# Kramers reduction of a surface recombination rate by phonon and electron–hole friction

## Statement

Let $q$ be the mass-weighted reaction coordinate of two adjacent N adatoms that recombine on the basal plane of ruthenium, with kinetic energy $\dot q^2/2$ and the barrier top at $q=0$. Near the top the motion obeys

$$\ddot q=\omega_b^2 q-\gamma\dot q+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2\gamma k_BT\,\delta(t-t').$$

Here $\omega_b$ is the angular barrier frequency and $\gamma$ the decay rate of velocity. Phonons and electron–hole pairs are taken as independent Markovian baths at the same temperature $T$, so that $\gamma=\gamma_{ph}+\gamma_{eh}$. With $k_{TST}$ the classical transition-state rate,

$$\kappa\equiv\frac{k}{k_{TST}}=\sqrt{1+g^2}-g,\qquad g=\frac{\gamma}{2\omega_b}.$$

The premises are:

- classical motion along one coordinate, with $E_b\gg k_BT$ for a barrier of height $E_b$;
- a barrier that is parabolic over the region where the reactive flux is decided;
- no return of the product;
- moderate to strong friction, $\gamma S\gg k_BT$, where $S=\oint\dot q\,dq$ is the action of one undamped cycle in the reactant well at energy $E_b$.

## Dimensional analysis

The parabolic problem contains $\gamma$, $\omega_b$ and $k_BT$. The first two are inverse times, and $k_BT$ is the sole energy. A dimensionless $\kappa$ therefore cannot contain $k_BT$ explicitly, and $\kappa=f(\gamma/\omega_b)$.

The finite well adds a second group, $\gamma S/k_BT$, which sets the lower end of the friction range. For a cubic well,

$$S=\frac{36E_b}{5\omega_b}.$$

## Limits and crossovers

| Regime | Reduction factor |
|---|---|
| $\gamma S\ll k_BT$ | $\kappa\simeq\gamma S/k_BT$ |
| $k_BT/S\ll\gamma\ll\omega_b$ | $\kappa=1-\gamma/(2\omega_b)+\gamma^2/(8\omega_b^2)+\dots$ |
| $\gamma\gg\omega_b$ | $\kappa=\omega_b/\gamma-\omega_b^3/\gamma^3+\dots$ |

The first row is Kramers' energy-diffusion law for a single well with $E_b\gg k_BT$. It lies outside the formula for $\kappa$ stated above, whose limit $\kappa\to1$ belongs to the middle row.

Four values of $\gamma$ mark the crossovers:

- $\gamma=k_BT/S$: the energy-diffusion line reaches $\kappa=1$.
- $\gamma=\omega_b$: the leading terms $1$ and $\omega_b/\gamma$ meet; here $\kappa=(\sqrt5-1)/2$.
- $\gamma=2\omega_b/\sqrt3$: the local exponent $d\ln\kappa/d\ln\gamma$ equals $-1/2$; here $\kappa=1/\sqrt3$.
- $\gamma=3\omega_b/2$: the rate is half of $k_{TST}$.

## Scaling with each parameter

**Friction.** The local exponent is

$$\frac{d\ln\kappa}{d\ln\gamma}=-\frac{g}{\sqrt{1+g^2}}.$$

It runs from $-g$ at small $g$ to $-1+1/(2g^2)$ at large $g$.

**Barrier frequency.** At fixed $\gamma$ the exponent in $\omega_b$ has the opposite sign. A flat barrier gives $\kappa\simeq\omega_b/\gamma$, and a sharp one gives $\kappa\simeq1-\gamma/(2\omega_b)$.

**Temperature.** Let $\gamma\propto T^n$, with $\omega_b$ and the prefactor of $k_{TST}$ constant. The apparent activation energy is then

$$E_{app}=k_BT^2\frac{d\ln k}{dT}=E_b-nk_BT\frac{g}{\sqrt{1+g^2}}.$$

The shift is $-nk_BTg$ at small $g$ and tends to $-nk_BT$ at large $g$. For $n=0$ friction changes the prefactor and leaves $E_{app}=E_b$.

**Mass.** Let the potential and the friction coefficient $\eta=m\gamma$ be fixed while the effective mass $m$ varies. With barrier curvature $K=m\omega_b^2$, $g=\eta/(2\sqrt{Km})$. Since $k_{TST}\propto m^{-1/2}$,

$$\frac{d\ln k}{d\ln m}=-\frac12+\frac{g}{2\sqrt{1+g^2}}.$$

The exponent is $-1/2+g/2$ at small $g$ and $-1/(4g^2)$ at large $g$. Strong friction thus removes the isotope effect.

**Barrier height.** At fixed $\gamma$ and $\omega_b$, $E_b$ does not enter $\kappa$. In the cubic well it moves the lower crossover as $k_BT/S=5\omega_bk_BT/(36E_b)$.

## Numbers for a model of N recombination at 800 K

The model uses a cubic well with assumed values $E_b=$ 2 eV, $\omega_b=$ 6.0 × 10¹³ s⁻¹, $\gamma_{ph}=$ 1.2 × 10¹³ s⁻¹ and $\gamma_{eh}=$ 4.0 × 10¹² s⁻¹. The results belong to this model.

| Friction included | $g$ | $\kappa$ |
|---|---|---|
| phonons | 0.100 | 0.9050 |
| electron–hole pairs | 0.0333 | 0.9672 |
| both | 0.133 | 0.8755 |

The first-order estimate $1-g$ for both baths is 0.8667. The barrier is 29.0 times $k_BT$. The lower crossover lies at 2.87 × 10¹¹ s⁻¹ and the upper one, $\gamma=\omega_b$, at 6.0 × 10¹³ s⁻¹. The total friction, 1.60 × 10¹³ s⁻¹, lies between them and is 55.7 times the lower value.

The Kramers formula bends smoothly from the plateau $\kappa=1$ to the decline $\omega_b/\gamma$, and the model's friction lies where this bend begins. Below the lower crossover the formula stays near 1, while the energy-diffusion law falls in proportion to $\gamma$. The plot shows the formula and the smallest of the leading terms $\gamma S/k_BT$, $1$ and $\omega_b/\gamma$ against the total friction, with $T=$ 800 K, $E_b=$ 2 eV and $\omega_b=$ 6.0 × 10¹³ s⁻¹ held fixed.

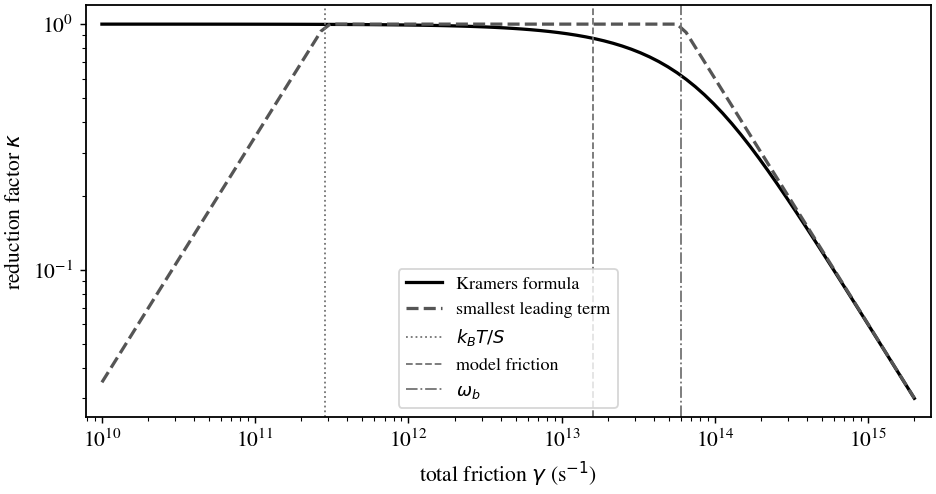

The cubic well has a bottom frequency equal to $\omega_b$, so $k_{TST}=(\omega_b/2\pi)e^{-E_b/k_BT}=$ 2.40 s⁻¹ per adjacent pair. Friction lowers this to $k=$ 2.10 s⁻¹. If the total friction scales as $T^n$ with an assumed $n=$ 1, $E_{app}$ lies 9.11 meV below $E_b$.

Replacing both ¹⁴N atoms by ¹⁵N at fixed $\eta$ and $K$ multiplies $k_{TST}$ by 0.9662 and $k$ by 0.9705.

## Proofs

**The reduction factor.** Put $\theta=k_BT$ and $v=\dot q$. The stationary Klein–Kramers equation is

$$v\,\partial_qp+\omega_b^2q\,\partial_vp=\gamma\,\partial_v(vp)+\gamma\theta\,\partial_v^2p.$$

Write $p=\zeta(u)\,e^{-(v^2-\omega_b^2q^2)/2\theta}$ with $u=v-\Lambda q$. The equation becomes

$$\left[(\Lambda-\gamma)v-\omega_b^2q\right]\zeta'+\gamma\theta\zeta''=0.$$

The bracket is a function of $u$ if $\Lambda(\Lambda-\gamma)=\omega_b^2$. Set $\lambda=\Lambda-\gamma$. Then $\lambda^2+\gamma\lambda-\omega_b^2=0$, and a bounded $\zeta$ requires the positive root,

$$\lambda=\sqrt{\omega_b^2+\gamma^2/4}-\gamma/2.$$

Equilibrium on the reactant side ($\zeta\to1$ for $u\to\infty$) and absence of returning product ($\zeta\to0$ for $u\to-\infty$) give

$$\zeta'(u)=\sqrt{\frac{\lambda}{2\pi\gamma\theta}}\;e^{-\lambda u^2/2\gamma\theta}.$$

The flux through $q=0$, up to a common normalisation, follows by partial integration:

$$\int_{-\infty}^{\infty}v\,\zeta(v)\,e^{-v^2/2\theta}dv=\theta\int_{-\infty}^{\infty}\zeta'(v)\,e^{-v^2/2\theta}dv=\theta\sqrt{\frac{\lambda}{\lambda+\gamma}}=\theta\frac{\lambda}{\omega_b}.$$

The last step uses $\lambda(\lambda+\gamma)=\omega_b^2$. Transition-state theory counts every forward crossing at equilibrium, which gives $\int_0^\infty v\,e^{-v^2/2\theta}dv=\theta$. The ratio is $\kappa=\lambda/\omega_b$, as stated.

**Expansions and crossovers.** For small $g$, $\sqrt{1+g^2}=1+g^2/2+\dots$. For large $g$,

$$\kappa=g\left(\sqrt{1+g^{-2}}-1\right)=\frac1{2g}-\frac1{8g^3}+\dots$$

Since $1/\kappa=\sqrt{1+g^2}+g$, subtraction gives $\gamma/\omega_b=1/\kappa-\kappa$, which equals $3/2$ at $\kappa=1/2$. Differentiating $\ln\kappa=-\operatorname{arsinh}g$ gives the local exponent. It equals $-1/2$ at $g=1/\sqrt3$. The temperature and mass laws follow by the chain rule with $d\ln g/d\ln T=n$ and $d\ln g/d\ln m=-1/2$.

**Two baths.** Let $g_i=\sinh u_i\ge0$. Then $\sinh(u_1+u_2)=g_1\cosh u_2+g_2\cosh u_1\ge g_1+g_2$, hence

$$\kappa(g_1+g_2)\ge\kappa(g_1)\,\kappa(g_2).$$

Friction rates add, whereas multiplying the separate reduction factors overstates the reduction when both baths act.

**Action of the cubic well.** Take

$$U=E_b-\frac{\omega_b^2q^2}{2}-\frac{\omega_b^2q^3}{3\ell},\qquad E_b=\frac{\omega_b^2\ell^2}{6}.$$

The minimum is at $q=-\ell$, where $U=0$ and $U''=\omega_b^2$. At energy $E_b$ the inner turning point is $q=-3\ell/2$. With $q=-3\ell s/2$,

$$S=2\int_{-3\ell/2}^{0}\sqrt{2(E_b-U)}\,dq=\frac{9\omega_b\ell^2}{2}\int_0^1s\sqrt{1-s}\,ds=\frac{6\omega_b\ell^2}{5}=\frac{36E_b}{5\omega_b}.$$